A porous solid has porosity $f$, solid conductivity $\sigma_s$ and a small pore conductivity $\sigma_p$. Bruggeman's theory estimates its effective conductivity $s$ by treating grains and pores alike as spheres, each embedded in the average medium. The resulting quadratic equation has one positive root, drawn in black for $\sigma_p=0.01\,\sigma_s$. Three shorter formulas compete to replace it. The changeover near $f=2/3$ belongs to this model of separate spheres; a continuous solid skeleton can conduct well at higher porosity.

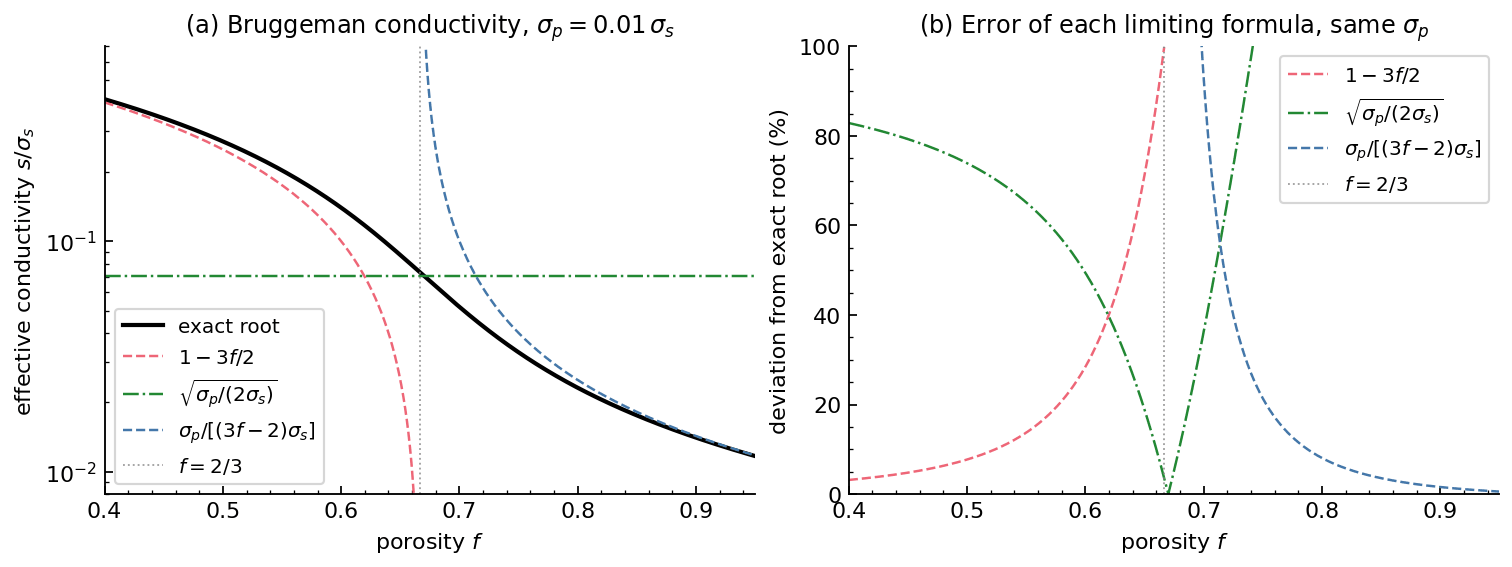

**1. Which formula would you choose at $f=0.65$?**

Go up from 0.65 in panel (b) and take the lowest curve. It is the green one, although this porosity still lies on the conducting side of the dotted line. The salmon formula's error there is more than three times as large.

The same rule gives the whole division of labour: salmon at low porosity, green in a window around $2/3$, blue beyond it. The two places where the lowest curve changes colour are the switching points.

**2. What does each formula leave out?**

Write $x=s/\sigma_s$ and $\varepsilon=\sigma_p/\sigma_s$. Apart from a small correction to the middle term, the quadratic is

$$2x^2-(2-3f)\,x-\varepsilon=0 .$$

Each formula keeps two terms and drops the third:

- **Salmon** drops $\varepsilon$, so the pores carry no current. Their missing contribution explains why this curve runs below the black one.
- **Green** drops the middle term, which nearly vanishes at $f=2/3$. What remains depends on both conductivities, but not on porosity, hence the horizontal line.
- **Blue** drops $2x^2$. Written out, it says $s=\sigma_p/(3f-2)$, in which $\sigma_s$ has disappeared. On this branch, a better-conducting solid would hardly help: the current is limited by the pore material between the grains.

**3. In panel (a), salmon and green cross, so there they predict the same conductivity. Does their agreement make the prediction reliable?**

No. Look straight up from the crossing to the black curve. The gap can be calculated.

Call the green value $m=\sqrt{\varepsilon/2}$, so that $\varepsilon=2m^2$. At the crossing, $2-3f=2m$. With $x=my$, the quadratic becomes

$$y^2-y-1=0,\qquad y=\frac{1+\sqrt5}{2}\approx1.62 .$$

The root exceeds the shared prediction by the golden ratio. The two formulas neglect different terms, but at this point all three terms matter.

At the green–blue crossing, $2-3f=-2m$. The equation is then $y^2+y-1=0$, with $y\approx0.62$: the root is now *below* the prediction, by the same factor of 1.62. That is why the black curve passes the two crossings at nearly equal vertical distances on the logarithmic axis.

Panel (b) makes the second crossing look clearly worse, because percentages treat the two directions differently. Being too low by a factor of 1.62 is an error of 38%; being too high by the same factor is 62%. The drawn crossings, near 40% and 56%, differ slightly from these values because of the small correction omitted above.

**4. Make the pores a hundred times more insulating, $\varepsilon=10^{-4}$. Does switching between the three formulas now work better?**

It works better over most of the porosity axis, but not at the switching points. From question 3, these lie at

$$f\approx\frac23\pm\frac{2m}{3},$$

so the green window has width $4m/3$. For the plotted case, $m=0.0707$ gives a width of 0.094, which you can check against the distance between the two crossings in panel (b).

Reducing $\varepsilon$ a hundredfold reduces $m$ tenfold, and the window shrinks to about 0.009. Yet $\varepsilon$ has dropped out of the equations for $y$. The errors at the switches therefore do not shrink towards zero; they approach 38% and 62%. Compared with the figure, the left crossing improves slightly and the right one gets *worse*.

Stronger contrast thus narrows the region where the choice is difficult without removing the difficulty inside it. Near either switch, use the full root.